Strain-tuned permittivity of a clamped perovskite film: a model with two coordinates

A paraelectric film is held at a fixed in-plane size by its substrate, while its top surface is free. Two coordinates suffice to find its out-of-plane permittivity: the polarization P along the film normal and the thickness strain w. Cover the text below each "Predict" until you have an answer.

1. The model and its conventions

Axes 1 and 2 lie in the plane of a (001) film of a cubic perovskite, and axis 3 is the normal. Strains are measured from the unstressed, unpolarized cubic cell with lattice constant L₀. The substrate fixes the in-plane spacing L, so both in-plane strains equal the misfit strain

u = (L − L₀)/L₀, negative under compression.

P is the whole dielectric polarization, E is the field inside the film, and D = ε₀E + P. The relative permittivity is therefore ε = 1 + χ, with χ = (1/ε₀) dP/dE at E = 0. Elasticity is linear, and P and E are not corrected for the change of cell shape.

Polarization shifts the preferred strains by electrostriction: Q₁₂P² in the plane and Q₁₁P² along the normal. The elastic parts of the strains are what remains:

e = u − Q₁₂P² (in the plane, twice)
t = w − Q₁₁P² (along the normal)

With stiffnesses c₁₁ and c₁₂, the energy per volume is

F(P, w) = a₁P² + (c₁₁ + c₁₂)e² + 2c₁₂et + ½c₁₁t².

The premises are a₁ > 0, so that the unstressed crystal is paraelectric, and elastic stability: c₁₁ > 0, c₁₁ > c₁₂ and c₁₁ + 2c₁₂ > 0.

2. Let the thickness relax

Predict: the top surface carries no stress. Will the film become thicker or thinner when it is compressed in the plane at P = 0, if c₁₂ > 0?

Zero normal stress means ∂F/∂w = 0:

2c₁₂e + c₁₁t = 0, so t = −2c₁₂e/c₁₁.

At P = 0 this gives w = −2c₁₂u/c₁₁. For u < 0 and c₁₂ > 0 the film becomes thicker.

Insert t into the energy. The last two terms become −4c₁₂²e²/c₁₁ + 2c₁₂²e²/c₁₁ = −2c₁₂²e²/c₁₁. Hence

F(P) = a₁P² + Y(u − Q₁₂P²)², with Y = c₁₁ + c₁₂ − 2c₁₂²/c₁₁.

Since Y = (c₁₁ − c₁₂)(c₁₁ + 2c₁₂)/c₁₁, the stability premises make Y positive.

Notice what has vanished: Q₁₁ is gone. The free thickness follows the electrostrictive change along the normal at no energy cost.

3. Read off the susceptibility

Predict: which part of the square changes the response at P = 0: Y u², the cross term, or the P⁴ term?

Expand:

F(P) = Yu² + αP² + YQ₁₂²P⁴, with α = a₁ − 2Q₁₂Yu.

The first term is constant, and the last has zero curvature at P = 0. The cross term does the work. In a field, the minimum of F − EP obeys

E = 2αP + 4YQ₁₂²P³.

For α > 0 the state at E = 0 is P = 0, and the slope there gives

χ = 1/(2ε₀α) = 1/{2ε₀[a₁ − 2Q₁₂Yu]}.

4. Translate stiffness into compliance

At P = 0, changing both in-plane strains together by du does the work 2σ du, where σ is the stress along each in-plane axis. The energy Yu² changes by 2Yu du, so σ = Yu. In terms of compliances, two equal in-plane stresses with no normal stress give u = (s₁₁ + s₁₂)σ. Therefore

Y = 1/(s₁₁ + s₁₂),

and the model's result becomes

χ = 1/{2ε₀[a₁ − 2Q₁₂u/(s₁₁ + s₁₂)]}.

Predict: for Q₁₂ < 0, does compression or tension raise χ?

The denominator vanishes at

u_c = a₁(s₁₁ + s₁₂)/(2Q₁₂).

With a₁ > 0 and Q₁₂ < 0, u_c is negative. Compression raises χ, and χ diverges as u approaches u_c from above. Writing χ₀ = 1/(2ε₀a₁) for the unstrained film gives a compact form:

χ = χ₀/(1 − u/u_c).

The inverse susceptibility is thus a straight line in the misfit strain.

5. Check with both coordinates kept

The curvature matrix of F(P, w) at P = 0 and w = −2c₁₂u/c₁₁ has the entries

∂²F/∂P² = 2α, ∂²F/∂P∂w = 0, ∂²F/∂w² = c₁₁.

The mixed entry vanishes because F depends on P through P². The determinant is 2αc₁₁, and it reaches zero at u_c. The soft direction is the polarization itself; the thickness keeps its stiffness c₁₁.

6. Put in numbers

The numerical case is a model of a SrTiO₃ film on LaAlO₃ under compression. Three inputs are compiled room-temperature values for bulk SrTiO₃: L₀ = 3.905 Å (Zhang 2017), static permittivity 310 (Hong 2013) and bulk modulus B = 172.1 GPa (Guennou 2010). The permittivity is taken as that of the unstressed crystal.

The remaining inputs are assumed: in-plane film spacing L = 3.87 Å, Poisson ratio ν = 0.25, Q₁₂ = −0.013 m⁴/C² and Q₁₁ = 0.05 m⁴/C². No lattice constant of LaAlO₃ enters, and the results below belong to this model.

The permittivity fixes a₁ through χ₀ = 310 − 1:

a₁ = 1/(2ε₀χ₀) = 1.83 × 10⁸ V m/C.

For the stiffnesses, equal strain along three axes gives B = (c₁₁ + 2c₁₂)/3. Stress along one axis with free sides gives ν = c₁₂/(c₁₁ + c₁₂). Solving the pair,

c₁₁ = 3B(1 − ν)/(1 + ν) = 310 GPa
c₁₂ = 3Bν/(1 + ν) = 103 GPa
Y = 3B(1 − 2ν)/(1 − ν) = 344 GPa.

The misfit and critical strains are

u = −0.896 %
u_c = a₁/(2Q₁₂Y) = −2.04 %.

The film lies on the paraelectric side, because u is above u_c. Its thickness strain is 0.598 %.

Predict: u/u_c is 0.439. What permittivity follows from χ₀/(1 − u/u_c)?

χ = 551, so ε = 552.

The same formula at other misfit strains gives:

u (%) | ε
0 | 310
−0.5 | 410
−1.0 | 607
−1.5 | 1160

Equal steps in u produce growing steps in ε, since equal steps are taken off the inverse of χ.

7. What if the thickness cannot relax?

Predict: hold w = 0 instead of letting the top surface move. Does Q₁₁ return?

It does. Now t = −Q₁₁P² and e = u − Q₁₂P². Collecting the P² terms of F gives the coefficient

α′ = a₁ − 2[Q₁₂(c₁₁ + c₁₂) + Q₁₁c₁₂]u.

For the same misfit strain, the model gives ε = 1 + 1/(2ε₀α′) = 316, below the value 552 of the film with a free surface. The two electrostrictive terms have opposite signs here. "Clamped" in the strain-tuning formula therefore means fixed in-plane strains together with zero normal stress.

The permittivity ε is plotted against the misfit strain u for both conditions on the thickness, with a₁, the stiffnesses, Q₁₂ = −0.013 m⁴/C² and Q₁₁ = 0.05 m⁴/C² held fixed. Both curves start from 310 at u = 0. Under compression the film with a free surface climbs ever more steeply, while the film of fixed thickness hardly responds.

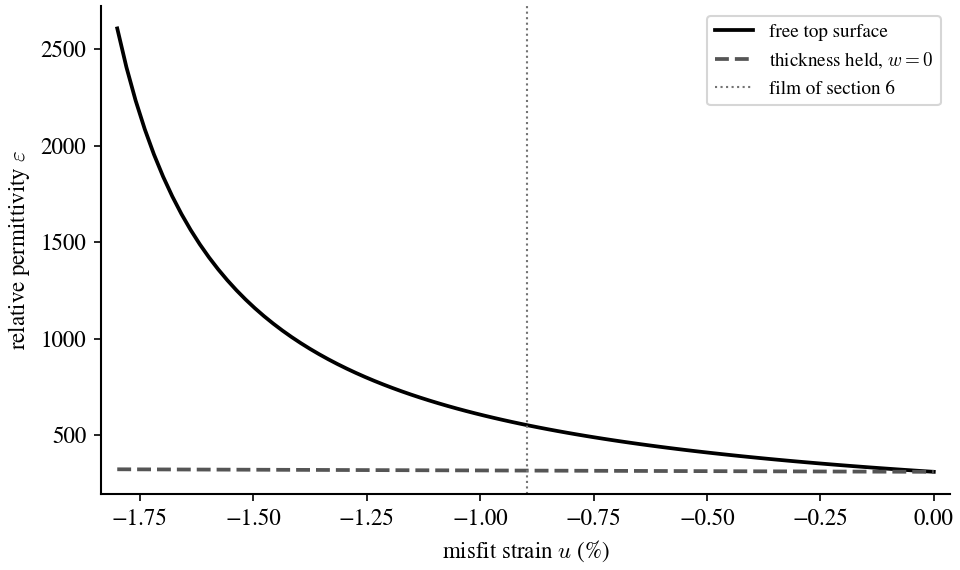

8. Cross the critical strain

Predict: for u < u_c, α is negative. What value does the elastic strain e take in the polarized state?

At E = 0 and P ≠ 0, the field equation gives P² = −α/(2YQ₁₂²). Because α = 2Q₁₂Y(u_c − u), this is

P_s² = (u − u_c)/Q₁₂,

which is positive for u < u_c and Q₁₂ < 0. Then e = u − Q₁₂P_s² = u_c. The polarization takes up the excess misfit, and the elastic strain stays at its critical value.

The curvature at this minimum is 2(α + 6YQ₁₂²P_s²) = −4α, so

χ = 1/(4ε₀|α|) for u < u_c.

At equal distances from u_c, the polar side has half the susceptibility of the paraelectric side. At u = −2.2 %, the model gives P_s = 0.349 C/m² and ε = 2000.

9. Compare with the general statement

The general description allows polarization along all three axes and adds terms of fourth and higher order in P. Use the stress-dependent energy G, with strains given by u_i = −∂G/∂σ_i. For P along the normal and equal in-plane stresses σ,

G = a₁P² + bP⁴ + … − (s₁₁ + s₁₂)σ² − 2Q₁₂σP².

The in-plane strains are fixed, so the function to minimise over P is G + 2σu, with σ = (u − Q₁₂P²)/(s₁₁ + s₁₂). Substitution gives

a₁P² + bP⁴ + … + (u − Q₁₂P²)²/(s₁₁ + s₁₂).

With b and the higher terms set to zero, this is the F(P) of the two-coordinate model. Restoring them leaves the P² coefficient unchanged. The model and the general description therefore share the same χ at P = 0 and the same u_c.

Predict: could the film become unstable towards in-plane polarization first?

For P along axis 1, the same elimination gives the P² coefficient

a₁ − (Q₁₁ + Q₁₂)u/(s₁₁ + s₁₂).

Shear stresses vanish at P = 0, so products of different polarization components add no quadratic term. With Q₁₁ + Q₁₂ > 0, as assumed here, compression raises the in-plane coefficient above a₁. The normal component is the one that softens.

The general formula describes the linear response of the state P = 0 while its quadratic coefficients are positive. If the energy for P along the normal stops at P⁴ and b + YQ₁₂² > 0, then P = 0 is the lowest state along that axis down to u_c. The approach to the divergence is then continuous.

10. Two problems

Problem 1. Which in-plane spacing gives the model film a permittivity of 1000?

Solution. Invert the compact form: u = u_c[1 − χ₀/(ε − 1)] = −1.41 %. The spacing is L = L₀(1 + u) = 3.850 Å.

Problem 2. Add bP⁴ to F, with b + YQ₁₂² > 0. Does the factor of two across u_c survive?

Solution. Let β = b + YQ₁₂². For α < 0, the minimum lies at P_s² = −α/(2β), and the curvature there is 2(α + 6βP_s²) = −4α. The polarization depends on b, but the curvature does not. The factor of two survives.